\section*{The length--time law of a nanowire fed by sidewall diffusion}

In the model treated here, a wire that grows under a droplet in a molecular beam receives Ga atoms by two routes. Some strike the droplet directly. Others land on the sidewall and reach the droplet by diffusion, provided they do not desorb on the way. The second supply depends on the length already grown, so the growth rate changes during the run. We derive this rate for a model of an Au-catalysed GaAs wire, integrate it to a closed relation between length and time, and show how that relation determines the sidewall diffusion length.

\subsection*{1. Premises}

The results hold under the following six premises.

\begin{enumerate}
\item \emph{Geometry.} An isolated wire stands normal to the substrate along a $\langle 111\rangle$ axis. Six $\{110\}$ facets bound it, and its cross-section is a regular hexagon. The radius $R$ is the distance from the axis to a facet, and it is constant. The coordinate $z$ runs from the base, $z=0$, to the top, $z=L(t)$.

\item \emph{Beam.} Ga arrives in a parallel beam of constant flux $J$, counted in atoms per unit time and per unit area normal to the beam. The beam makes an angle $\alpha$ with the wire axis, with $0<\alpha<\pi/2$. The substrate rotates uniformly, and $L$ is treated as constant during one turn. There is no shadowing by neighbours and no re-emitted flux.

\item \emph{Sidewall.} Each Ga atom that strikes the sidewall becomes an adatom. Adatoms move independently with diffusion coefficient $D$ and desorb after a mean lifetime $\tau$. Both quantities are uniform and constant. No Ga is incorporated into the sidewall.

\item \emph{Ends.} The top edge is a perfect sink: an adatom that reaches it enters the droplet and does not return. The base is reflecting: no net adatom current passes between substrate and wire.

\item \emph{Droplet.} The Au--Ga droplet is a hemisphere of radius $R$, centred on the top facet. It captures the beam atoms that strike it and evaporates Ga at a constant flux $J_e$ per unit free area, independent of $R$. Ga landing on the uncovered corners of the top facet is not counted. The Ga content of the droplet is constant, and the As supply suffices to turn its net Ga intake into GaAs over the whole cross-section. Each Ga atom adds the volume $\Omega$ of one GaAs pair.

\item \emph{Quasi-steady diffusion.} At each instant the adatom density is the steady one for the current length. Section 7 derives the size of the resulting error for a long wire.
\end{enumerate}

We express the beam strength through
\begin{equation}
V=\Omega J\cos\alpha ,
\label{eq:V}
\end{equation}
the rate at which a planar layer would thicken if it incorporated all the arriving Ga.

\subsection*{2. What the wire collects from the beam}

Each side of the hexagon has length $2R\tan(\pi/6)=2R/\sqrt3$. The perimeter $P$ is six times this, and the cross-section $S$ consists of six triangles of height $R$:
\begin{equation}
P=4\sqrt3\,R,\qquad S=2\sqrt3\,R^2,\qquad \frac{P}{S}=\frac{2}{R}.
\label{eq:hex}
\end{equation}

Consider one facet whose outward normal makes an azimuthal angle $\varphi$ with the direction towards the source. It receives the flux $J\sin\alpha\cos\varphi$ for $|\varphi|<\pi/2$ and lies in the shadow of the wire for the other half of the turn. The mean sidewall flux is therefore
\begin{equation}
J_f=\frac{J\sin\alpha}{2\pi}\int_{-\pi/2}^{\pi/2}\cos\varphi\,d\varphi=\frac{J\sin\alpha}{\pi}.
\label{eq:Jf}
\end{equation}

The droplet intercepts $J\sigma$ atoms per unit time, where $\sigma$ is its area projected along the beam. Seen from the source, the outline of the hemisphere consists of half a circle of radius $R$ and half the projected base circle. The latter is an ellipse with semi-axes $R$ and $R\cos\alpha$. Adding the two half areas gives
\begin{equation}
\sigma=\frac{\pi R^2}{2}\,(1+\cos\alpha).
\label{eq:sigma}
\end{equation}

\subsection*{3. The adatom profile and the current into the droplet}

Let $n(z,t)$ be the number of adatoms per unit sidewall area, averaged around the perimeter and over one turn. The diffusion equation is linear with constant coefficients, so this average obeys it with the averaged source $J_f$. The term for diffusion around the wire integrates to zero on the closed perimeter. What remains is the balance of axial diffusion, desorption and arrival:
\begin{equation}
\frac{\partial n}{\partial t}=D\frac{\partial^2 n}{\partial z^2}-\frac{n}{\tau}+J_f .
\label{eq:diff}
\end{equation}
Premise 6 sets the left side to zero. We multiply by $\tau$, introduce the sidewall diffusion length $\lambda=\sqrt{D\tau}$, and write premise 4 as two boundary conditions:
\begin{equation}
\lambda^2\frac{d^2n}{dz^2}-n+J_f\tau=0,\qquad
\left.\frac{dn}{dz}\right|_{z=0}=0,\qquad n(L)=0 .
\label{eq:bvp}
\end{equation}
The constant $J_f\tau$, at which desorption balances arrival, is a particular solution. The general solution is thus
\begin{equation}
n=J_f\tau+C_1\cosh(z/\lambda)+C_2\sinh(z/\lambda).
\end{equation}
Its slope at the base is $C_2/\lambda$, so the reflecting base requires $C_2=0$. The sink then requires $C_1=-J_f\tau/\cosh(L/\lambda)$, and
\begin{equation}
n(z)=J_f\tau\left[1-\frac{\cosh(z/\lambda)}{\cosh(L/\lambda)}\right].
\label{eq:n}
\end{equation}

Fick's law gives the upward current per unit length of the top edge. With $D\tau=\lambda^2$,
\begin{equation}
j=-D\left.\frac{dn}{dz}\right|_{z=L}=J_f\,\lambda\tanh x,\qquad x\equiv\frac{L}{\lambda}.
\label{eq:j}
\end{equation}
The droplet therefore receives as much Ga as lands on a strip of sidewall of height $\lambda\tanh x$. This height tends to $L$ for $x\ll1$ and to $\lambda$ for $x\gg1$. Since $J_fL$ atoms land per unit time and unit length of perimeter, the fraction that reaches the droplet is
\begin{equation}
\eta=\frac{j}{J_fL}=\frac{\tanh x}{x}.
\label{eq:eta}
\end{equation}
The rest desorbs: integrating Eq.~\eqref{eq:n} gives $\int_0^L(n/\tau)\,dz=J_fL-j$.

\subsection*{4. The growth equation}

Lengthening the wire by $dL$ takes $S\,dL/\Omega$ Ga atoms. By premise 5 these equal the net intake of the droplet, which is direct capture minus evaporation from the free area $2\pi R^2$ plus the sidewall current:
\begin{equation}
\frac{S}{\Omega}\frac{dL}{dt}=J\sigma-2\pi R^2J_e+Pj .
\label{eq:balance}
\end{equation}
We multiply by $\Omega/S$ and insert Eqs.~\eqref{eq:V}--\eqref{eq:sigma} and \eqref{eq:j}. The result is
\begin{equation}
\frac{dL}{dt}=A+B\tanh\frac{L}{\lambda},
\label{eq:rate}
\end{equation}
with the two constant velocities
\begin{equation}
A=\frac{\pi(1+\cos\alpha)}{4\sqrt3\,\cos\alpha}\,V-v_e,\qquad
B=\frac{2V\tan\alpha}{\pi}\,\frac{\lambda}{R}.
\label{eq:AB}
\end{equation}
Here $v_e=\pi\Omega J_e/\sqrt3$ is the evaporation loss expressed as an axial rate.

The droplet term $A$ is independent of $R$, because capture, evaporation and cross-section all scale as $R^2$. The sidewall term $B$ is positive and proportional to $1/R$, because a current proportional to the perimeter is spread over the cross-section.

\subsection*{5. Integration}

Take $A>0$ and $L(0)=0$. The right side of Eq.~\eqref{eq:rate} is then positive for all $L\ge0$, so we may divide by it. With $dL=\lambda\,dx$, separation of variables gives
\begin{equation}
t=\lambda\int_0^x\frac{du}{A+B\tanh u}
 =\lambda\int_0^x\frac{\cosh u}{g(u)}\,du ,
\label{eq:int}
\end{equation}
where $g(u)=A\cosh u+B\sinh u$. Its derivative is $g'(u)=A\sinh u+B\cosh u$. In the combination $Ag-Bg'$ the $\sinh$ terms cancel:
\begin{equation}
A\,g-B\,g'=(A^2-B^2)\cosh u .
\end{equation}
For $A\ne B$ the integrand therefore splits into a constant and a logarithmic derivative,
\begin{equation}
\frac{\cosh u}{g}=\frac{1}{A^2-B^2}\left(A-B\,\frac{g'}{g}\right).
\label{eq:split}
\end{equation}
The first term integrates to $Ax$ and the second to $-B\ln[g(x)/g(0)]$, with $g(0)=A$. This yields the length--time law
\begin{equation}
\boxed{\;t=\frac{\lambda}{A^2-B^2}\left[Ax-B\ln\left(\cosh x+\frac{B}{A}\sinh x\right)\right],\qquad x=\frac{L}{\lambda}.\;}
\label{eq:law}
\end{equation}

The integrand of Eq.~\eqref{eq:int} lies between $1/(A+B)$ and $1/A$. Hence $t$ rises strictly and without bound as $L$ increases, and each growth time corresponds to one length. That length lies between $At$ and $(A+B)t$, which provides a bracket for solving Eq.~\eqref{eq:law} numerically. For a target length, the law gives the required growth time directly.

\paragraph{Equal velocities.} At $A=B$ both the bracket and the denominator of Eq.~\eqref{eq:law} vanish. We return to Eq.~\eqref{eq:int} and use $1/(1+\tanh u)=(1+e^{-2u})/2$, which gives
\begin{equation}
t=\frac{\lambda}{2A}\left[x+\frac{1-e^{-2x}}{2}\right].
\label{eq:equal}
\end{equation}
L'H\^opital's rule applied to Eq.~\eqref{eq:law} as $B\to A$ gives the same expression, so the law is continuous there.

\paragraph{A finite starting length.} If the wire has length $L_0=\lambda x_0$ at $t=0$, we integrate Eq.~\eqref{eq:split} from $x_0$ instead:
\begin{equation}
t=\frac{\lambda}{A^2-B^2}\left[A(x-x_0)-B\ln\frac{A\cosh x+B\sinh x}{A\cosh x_0+B\sinh x_0}\right].
\label{eq:general}
\end{equation}
This form requires $A^2\ne B^2$ and a positive initial rate, $A+B\tanh x_0>0$. It therefore also covers a droplet that evaporates as much Ga as it captures directly, or more. For $A=0$ it reduces to $\sinh x=\sinh x_0\,e^{Bt/\lambda}$. For $-B<A<0$ the initial rate is positive when $L_0$ exceeds $\lambda\,\mathrm{artanh}(-A/B)$. In what follows we return to $A>0$ and $L_0=0$.

\subsection*{6. Limits and consequences}

\paragraph{Short wires.} For $x\ll1$ we replace $\tanh u$ by $u$ in Eq.~\eqref{eq:int}. The integral then gives the time
\begin{equation}
t_{\mathrm{exp}}=\frac1k\ln\left(1+\frac{kL}{A}\right),\qquad
k=\frac{B}{\lambda}=\frac{2V\tan\alpha}{\pi R}.
\label{eq:short}
\end{equation}
Inverted, this reads $L=(A/k)(e^{kt}-1)$. Growth is exponential because the whole sidewall collects Ga and the collecting area grows with the length. The constant $k$ does not contain $\lambda$, so the short-wire limit carries no information on the diffusion length. Since $\tanh u<u$ for $u>0$, the replacement overestimates the rate, and $t_{\mathrm{exp}}<t$.

\paragraph{Long wires.} To extract the behaviour at large $x$, we factor the argument of the logarithm in Eq.~\eqref{eq:law}:
\begin{equation}
\cosh x+\frac BA\sinh x=\frac{A+B}{2A}\,e^{x}\left(1+\rho\,e^{-2x}\right),\qquad
\rho=\frac{A-B}{A+B}.
\end{equation}
The factor $e^x$ contributes $-Bx$ to the bracket, which combines with $Ax$ into $(A-B)x$. The law becomes
\begin{equation}
t=\frac{L}{A+B}+t_d-\frac{\lambda B}{(A+B)^2}\,\frac{\ln(1+\rho\,e^{-2x})}{\rho},
\label{eq:long}
\end{equation}
where
\begin{equation}
t_d=\frac{\lambda B}{B^2-A^2}\ln\frac{A+B}{2A}.
\label{eq:td}
\end{equation}
The last term of Eq.~\eqref{eq:long} decays as $e^{-2x}$. A long wire thus approaches the straight line $L=(A+B)(t-t_d)$. The delay $t_d$ is positive, because the logarithm and $B^2-A^2$ both have the sign of $B-A$. It is the time lost while the wire was too short to collect the full sidewall current.

Since $|\rho|<1$ and $\ln(1+\rho e^{-2x})$ has the sign of $\rho$, the last term of Eq.~\eqref{eq:long} lowers $t$. The two limits therefore bound the law for every $L>0$:
\begin{equation}
t_{\mathrm{exp}}<t<t_{\mathrm{lin}},\qquad t_{\mathrm{lin}}=\frac{L}{A+B}+t_d .
\label{eq:bounds}
\end{equation}

\paragraph{Dependence on radius.} A smaller $R$ raises $B$ and leaves $A$ unchanged. It lowers the integrand of Eq.~\eqref{eq:int} for all $u>0$, so a thinner wire reaches any given length sooner. At a fixed time, thinner wires are longer.

\paragraph{Determining the diffusion length.} Suppose that $A$ and $k$ are known and one pair $(L,t)$ is given. Equating the mean rate $L/t$ to the long-wire rate $A+k\lambda$ defines an apparent diffusion length $\lambda_{\mathrm{app}}$. Averaging Eq.~\eqref{eq:rate} over the run shows what this quantity is:
\begin{equation}
\lambda_{\mathrm{app}}\equiv\frac{L/t-A}{k}
=\frac{\lambda}{t}\int_0^t\tanh\frac{L(t')}{\lambda}\,dt'<\lambda .
\label{eq:app}
\end{equation}
It underestimates $\lambda$. At the same growth time it does so more for thicker wires, which are shorter throughout the run.

The full law has no such bias. Write the rate as $A+k\lambda\tanh(L/\lambda)$. At fixed $L$,
\begin{equation}
\frac{\partial}{\partial\lambda}\left(\lambda\tanh\frac L\lambda\right)
=\frac{\sinh 2x-2x}{2\cosh^2x}>0 .
\end{equation}
The time needed to reach $L$ therefore falls strictly as $\lambda$ increases, from $L/A$ at $\lambda\to0$ to $t_{\mathrm{exp}}$ at $\lambda\to\infty$. Any growth time between these limits determines a single $\lambda$ through Eq.~\eqref{eq:law} with $B=k\lambda$.

\subsection*{7. The quasi-steady premise for a long wire}

Consider a wire with $x\gg1$ whose top advances at a constant speed $v$, so that $L=vt$. We keep the time derivative in Eq.~\eqref{eq:diff} and try a profile that travels with the top and vanishes there,
\begin{equation}
n=J_f\tau\left[1-e^{-q(vt-z)}\right].
\end{equation}
Substitution gives $\lambda^2q^2+v\tau q-1=0$. The density must stay bounded far below the top, which selects the positive root:
\begin{equation}
q\lambda=\sqrt{1+\epsilon^2}-\epsilon,\qquad \epsilon=\frac{v\tau}{2\lambda}.
\label{eq:eps}
\end{equation}
Because $n=0$ at the top, the moving edge sweeps up no adatoms, and the current is the diffusive one, $DJ_f\tau q=J_f\lambda\,(q\lambda)$. Equation~\eqref{eq:j} gives $J_f\lambda$ in the same limit. Since $1-\epsilon<q\lambda<1$, the motion of the top lowers the current by a fraction smaller than $\epsilon$. For a long wire, premise 6 thus amounts to $\epsilon\ll1$: the wire must grow by much less than $\lambda$ during one adatom lifetime.

\subsection*{8. Numerical illustration}

Take an Au-catalysed GaAs wire with $\{110\}$ sidewalls and radius $R=25$ nm. The Ga beam is inclined at $\alpha=30^\circ$ and has the planar rate $V=0.2$ nm/s. We assume a diffusion length $\lambda=1000$ nm, an adatom lifetime $\tau=0.01$ s and an evaporation loss $v_e=0.02$ nm/s. These three values are parameters of the model, so the results below describe the model wire and are not measured properties of GaAs.

Equation~\eqref{eq:AB} gives $A=0.175$ nm/s and $B=2.94$ nm/s. The rate rises from $A$ towards $A+B=3.12$ nm/s. The early exponential stage has the time constant $1/k=340$ s, and the long-wire delay is $t_d=745$ s. With $v=A+B$, Eq.~\eqref{eq:eps} gives $\epsilon=1.6 \times 10^{-5}$, so the condition $\epsilon\ll1$ is met.

The table lists the growth time from Eq.~\eqref{eq:law}, its bounds from Eq.~\eqref{eq:bounds}, the rate from Eq.~\eqref{eq:rate} and the collected fraction from Eq.~\eqref{eq:eta}.

\begin{center}
\begin{tabular}{cccccc}
\hline
$L$ (nm) & $t_{\mathrm{exp}}$ (s) & $t$ (s) & $t_{\mathrm{lin}}$ (s) & $dL/dt$ (nm/s) & $\eta$ \\
\hline
250 & 560.1 & 561.9 & 825.6 & 0.896 & 0.980 \\
500 & 761.4 & 771.0 & 905.9 & 1.53 & 0.924 \\
1000 & 978.5 & 1023 & 1066 & 2.41 & 0.762 \\
2000 & 1204 & 1382 & 1387 & 3.01 & 0.482 \\
4000 & 1435 & 2029 & 2029 & 3.11 & 0.250 \\
\hline
\end{tabular}
\end{center}

The exponential form is within one percent of the full law in the first row, and the linear form is within one percent in the last. Growing the first diffusion length takes 1023 s, whereas the next three together take 1006 s.

Near $L=\lambda$ the full law crosses over from its lower bound $t_{\mathrm{exp}}$ to its upper bound $t_{\mathrm{lin}}$, as the plot of growth time against length shows for $R=25$ nm and $\lambda=1000$ nm. The curve is steep at first, when the droplet relies mainly on direct capture, and flattens as the sidewall current builds up. It then merges with the straight line of slope $1/(A+B)$, whose intercept at $L=0$ is the delay $t_d=745$ s.

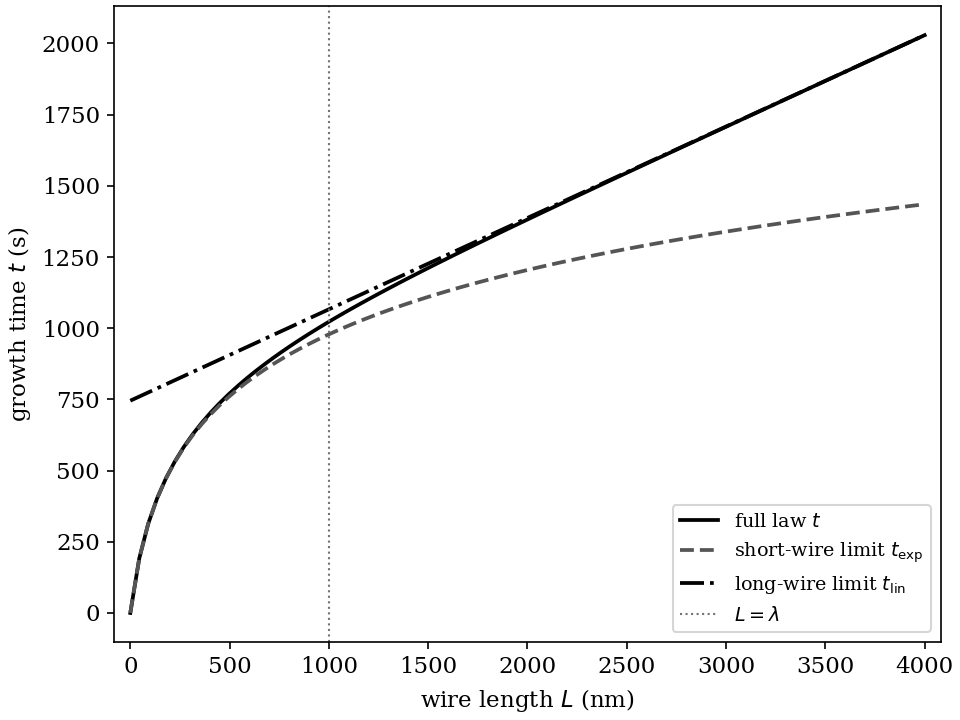

Now stop the run at $t=1800$ s and compare this wire with two thicker ones under the same beam. Solving Eq.~\eqref{eq:law} for $L$ and applying Eq.~\eqref{eq:app} gives the following values.

\begin{center}
\begin{tabular}{cccc}
\hline
$R$ (nm) & $B$ (nm/s) & $L$ (nm) & $\lambda_{\mathrm{app}}$ (nm) \\
\hline
25 & 2.94 & 3287 & 561 \\
50 & 1.47 & 1279 & 364 \\
100 & 0.735 & 635.1 & 241 \\
\hline
\end{tabular}
\end{center}

The droplet term contributes $At=316$ nm to each wire, so sidewall diffusion supplies 90\% of the length of the thinnest. All three wires have the same diffusion length, 1000 nm. Their mean growth rates, read with the long-wire formula, would return 56\% of that value for the thinnest wire and 24\% for the thickest.